\section*{Log-curvature bound for images from nonnegative dose}

\subsection*{1. Premises and conventions}

Exposure is linear. The image $E$ at position $\mathbf r$ in a fixed plane of the resist is the dose $D$ convolved with a kernel $K$:
\begin{equation}
E(\mathbf r)=\int K(\mathbf r-\mathbf r')\,dD(\mathbf r'),\qquad
K(\mathbf r)=\sum_{j=1}^{N}\frac{c_j}{\pi a_j^2}\,e^{-|\mathbf r|^2/a_j^2}.
\label{eq:model}
\end{equation}

\begin{itemize}
\item The sum is finite, the ranges $a_j$ are distinct, and every weight satisfies $c_j>0$. The shortest range is $\alpha=\min_j a_j$.
\item A range is the radius at which its Gaussian falls to $1/e$ of its peak. The standard deviation along one axis is therefore $a_j/\sqrt2$.
\item The dose is a nonnegative measure and is not identically zero. This form admits areas, infinitely thin lines and points.
\item The dose contained in any square of unit side has a common finite bound.
\end{itemize}

Split the plane into unit squares. Derivatives of $K$ are polynomials times Gaussians, so their largest values on the squares have a finite sum, uniformly for $\mathbf r$ in a bounded region. With the common bound on the dose per square, the integral converges and may be differentiated under the integral sign. Hence $E$ is smooth. Since $K>0$ and $D$ is nonnegative and nonzero, $E>0$ and $\ln E$ is defined everywhere.

\subsection*{2. Restriction to a line}

Take any line $\mathbf r(s)=\mathbf r_0+s\,\mathbf u$ with $|\mathbf u|=1$. For a source point $\mathbf r'$ define
\begin{equation}
t=\mathbf u\cdot(\mathbf r'-\mathbf r_0),\qquad
d^2=|\mathbf r'-\mathbf r_0|^2-t^2\ge 0 .
\end{equation}
Here $t$ is the coordinate of the source along the line and $d$ its distance from the line. By Pythagoras,
\begin{equation}
|\mathbf r(s)-\mathbf r'|^2=(s-t)^2+d^2 .
\end{equation}
The factor containing $d$ does not depend on $s$. Write $E(s)$ for $E(\mathbf r(s))$. Then
\begin{equation}
E(s)=\sum_j\int e_j(s,\mathbf r')\,dD(\mathbf r'),\qquad
e_j=\frac{c_j}{\pi a_j^2}\,e^{-d^2/a_j^2}\,e^{-(s-t)^2/a_j^2}>0 .
\label{eq:line}
\end{equation}

\subsection*{3. Curvature of the logarithm}

Primes on functions of $s$ denote derivatives. Each contribution has
\begin{equation}
(\ln e_j)'=-\frac{2(s-t)}{a_j^2}\equiv g_j,\qquad
(\ln e_j)''=-\frac{2}{a_j^2}.
\end{equation}
Therefore $e_j'=g_je_j$ and $e_j''=(g_j^2-2/a_j^2)\,e_j$.

At fixed $s$, the quantities $e_j\,dD/E$ are nonnegative and sum to one over all ranges and sources. They form a probability distribution. Let $\langle\cdot\rangle$ be its mean. Differentiating \eqref{eq:line} gives
\begin{equation}
\frac{E'}{E}=\langle g\rangle,\qquad
\frac{E''}{E}=\langle g^2\rangle-\left\langle\frac{2}{a^2}\right\rangle .
\end{equation}
Since $(\ln E)''=E''/E-(E'/E)^2$,
\begin{equation}
(\ln E)''=-\left\langle\frac{2}{a^2}\right\rangle
+\langle g^2\rangle-\langle g\rangle^2 .
\label{eq:identity}
\end{equation}
The last two terms are a variance and cannot be negative. Every range obeys $a_j\ge\alpha$, so $\langle 2/a^2\rangle\le 2/\alpha^2$. Hence
\begin{equation}
\boxed{(\ln E)''\ge-\frac{2}{\alpha^2}\quad\text{along every line.}}
\label{eq:curv}
\end{equation}

\textbf{Equality.} Both inequalities must be equalities. The first requires a single range, because every range present carries positive probability. The second requires one common $t$ for almost all the dose. For a kernel with a single range, a thin straight exposure perpendicular to the line satisfies both conditions: $E\propto e^{-(s-t)^2/\alpha^2}$. The constant in \eqref{eq:curv} cannot be improved.

\textbf{Role of the sign.} Take one range and thin parallel lines with doses $1$ at $s=0$ and $-\epsilon$ at $s=\pm b$, where $\epsilon,b>0$. Up to a positive constant,
\begin{equation}
E=e^{-s^2/\alpha^2}\left[1-\kappa\cosh\frac{2bs}{\alpha^2}\right],\qquad
\kappa=2\epsilon e^{-b^2/\alpha^2}.
\end{equation}
For $0<\kappa<1$ the image is positive at $s=0$, and there
\begin{equation}
(\ln E)''(0)=-\frac{2}{\alpha^2}-\frac{4b^2}{\alpha^4}\,\frac{\kappa}{1-\kappa}<-\frac{2}{\alpha^2}.
\end{equation}
The bound thus fails if negative dose is admitted.

\subsection*{4. From curvature to a floor}

Let $s_0$ be a maximum of $E$ along the line, local or global. Smoothness gives $E'(s_0)=0$. Define
\begin{equation}
h(s)=\ln\frac{E(s)}{E(s_0)}+\frac{(s-s_0)^2}{\alpha^2}.
\end{equation}
Then $h(s_0)=h'(s_0)=0$, and \eqref{eq:curv} gives $h''\ge0$. Taylor's formula with integral remainder reads
\begin{equation}
h(s)=\int_{s_0}^{s}(s-v)\,h''(v)\,dv\ge0 .
\end{equation}
For $s>s_0$ the integrand is nonnegative. For $s<s_0$ it is nonpositive, but the integration runs backwards, so the integral is again nonnegative. Exponentiating,
\begin{equation}
\boxed{E(s)\ge E(s_0)\,e^{-(s-s_0)^2/\alpha^2}.}
\label{eq:floor}
\end{equation}
The proof uses $E'(s_0)=0$ alone, so \eqref{eq:floor} holds from any stationary point.

\subsection*{5. Gratings}

Let $E$ have period $p$ along the line perpendicular to the grating lines. It attains a maximum $E_{\max}$ and a minimum $E_{\min}$. Copies of a maximum are spaced by $p$, so some maximum lies within $p/2$ of any minimum. With \eqref{eq:floor},
\begin{equation}
\boxed{\frac{E_{\min}}{E_{\max}}\ge e^{-p^2/(4\alpha^2)}.}
\label{eq:grating}
\end{equation}
No mirror symmetry or particular duty cycle is required. Contrast decreases as $E_{\min}/E_{\max}$ increases, so
\begin{equation}
\frac{E_{\max}-E_{\min}}{E_{\max}+E_{\min}}
\le\frac{1-e^{-p^2/(4\alpha^2)}}{1+e^{-p^2/(4\alpha^2)}}
=\tanh\frac{p^2}{8\alpha^2}.
\label{eq:contrast}
\end{equation}
Conversely, a prescribed ratio $E_{\min}/E_{\max}\le\rho$, with $0<\rho<1$, requires
\begin{equation}
p\ge 2\alpha\sqrt{\ln(1/\rho)} .
\label{eq:pitch}
\end{equation}

\textbf{Sharpness of the exponent.} Expose equal thin lines at $s=np$, with $n$ running over all integers, using one range $\alpha$. Put $x=p/\alpha$. The sum for $E(0)$ contains the term $1$ and further positive terms. Pairing equal terms in $E(p/2)$ gives
\begin{equation}
\frac{E(p/2)}{E(0)}\le
2e^{-x^2/4}\sum_{n=0}^{\infty}e^{-n(n+1)x^2}
\le\frac{2e^{-x^2/4}}{1-e^{-2x^2}} .
\label{eq:comb}
\end{equation}
The second step uses $n(n+1)\ge2n$ for integers $n\ge0$ and the geometric series. Since $E_{\min}/E_{\max}\le E(p/2)/E(0)$, relations \eqref{eq:grating} and \eqref{eq:comb} enclose the ratio. Its logarithm divided by $x^2$ tends to $-1/4$ as $x\to\infty$. The coefficient in the exponent cannot be improved.

\subsection*{6. Outer zones on a silicon nitride membrane}

Model the outer zones of a zone plate as straight periodic lines, written at a beam energy of 100 keV in resist on a silicon nitride membrane. The zone width is $w=$ 12 nm and the pitch is $p=2w=$ 24 nm. The kernel has two ranges, with assumed values $\alpha=$ 8 nm and $\beta=$ 200 nm. Their weights are $1/(1+\eta)$ and $\eta/(1+\eta)$, with assumed $\eta=$ 0.05. Beam energy and membrane enter through these assumed parameters.

For this model, \eqref{eq:grating} and \eqref{eq:contrast} give
\begin{itemize}
\item minimum-to-maximum ratio: at least 0.105;
\item contrast: at most 0.809.
\end{itemize}

Compare a uniform dose $D_0$ inside the zones and zero between them. Integrating the kernel along the zones leaves normalised one-dimensional Gaussians. Integrating these across each zone gives
\begin{equation}
S_a(s)=\frac12\sum_{n=-\infty}^{\infty}\left[
\operatorname{erf}\frac{s-np+w/2}{a}-\operatorname{erf}\frac{s-np-w/2}{a}\right],
\end{equation}
\begin{equation}
E(s)=D_0\,\frac{S_\alpha(s)+\eta S_\beta(s)}{1+\eta}.
\end{equation}
The zone centre $s=0$ is stationary by mirror symmetry, so \eqref{eq:floor} applies from it. The computed ratio $E(p/2)/E(0)$ is 0.424, above the floor. Equal thin lines at the same pitch, with the long range removed, give 0.211, also above it.

Now demand $E_{\min}/E_{\max}\le$ 0.05. By \eqref{eq:pitch} the pitch must be at least 27.7 nm, or a zone width of 13.8 nm at equal lines and spaces. The chosen pitch is smaller. Within this model, no nonnegative periodic dose at that pitch meets the demand, whatever proximity correction assigns the doses.

The floor is still above the demanded ratio at the chosen zone width and reaches it only at 13.8 nm, while the ratios of both example exposures stay above the floor throughout. The curves show the floor $e^{-p^2/(4\alpha^2)}$ and the computed $E(p/2)/E(0)$ of the two exposures against the zone width $w=p/2$, with $\alpha=$ 8 nm, $\beta=$ 200 nm and $\eta=$ 0.05 held fixed; the long range enters only for the uniform zones.

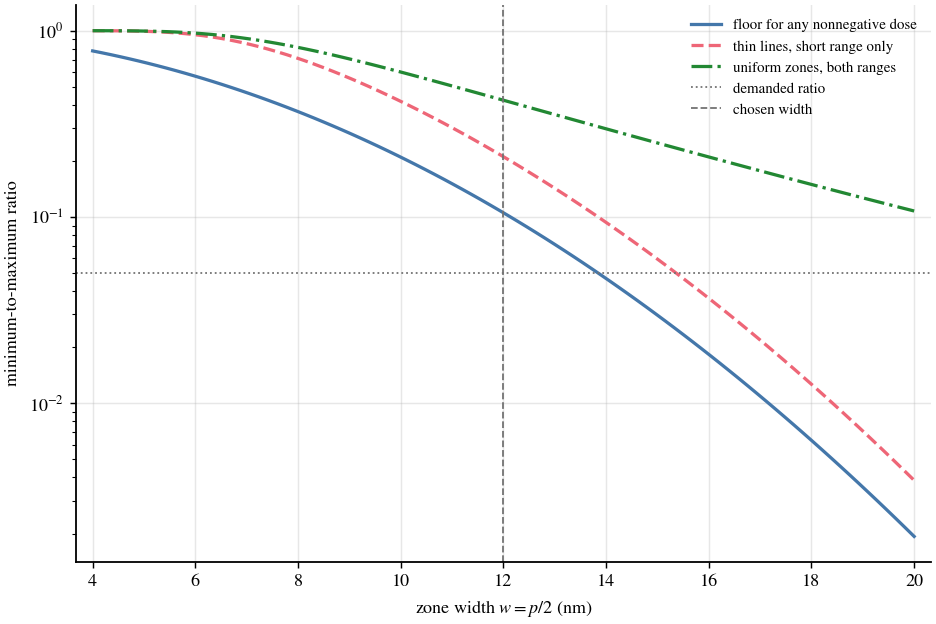

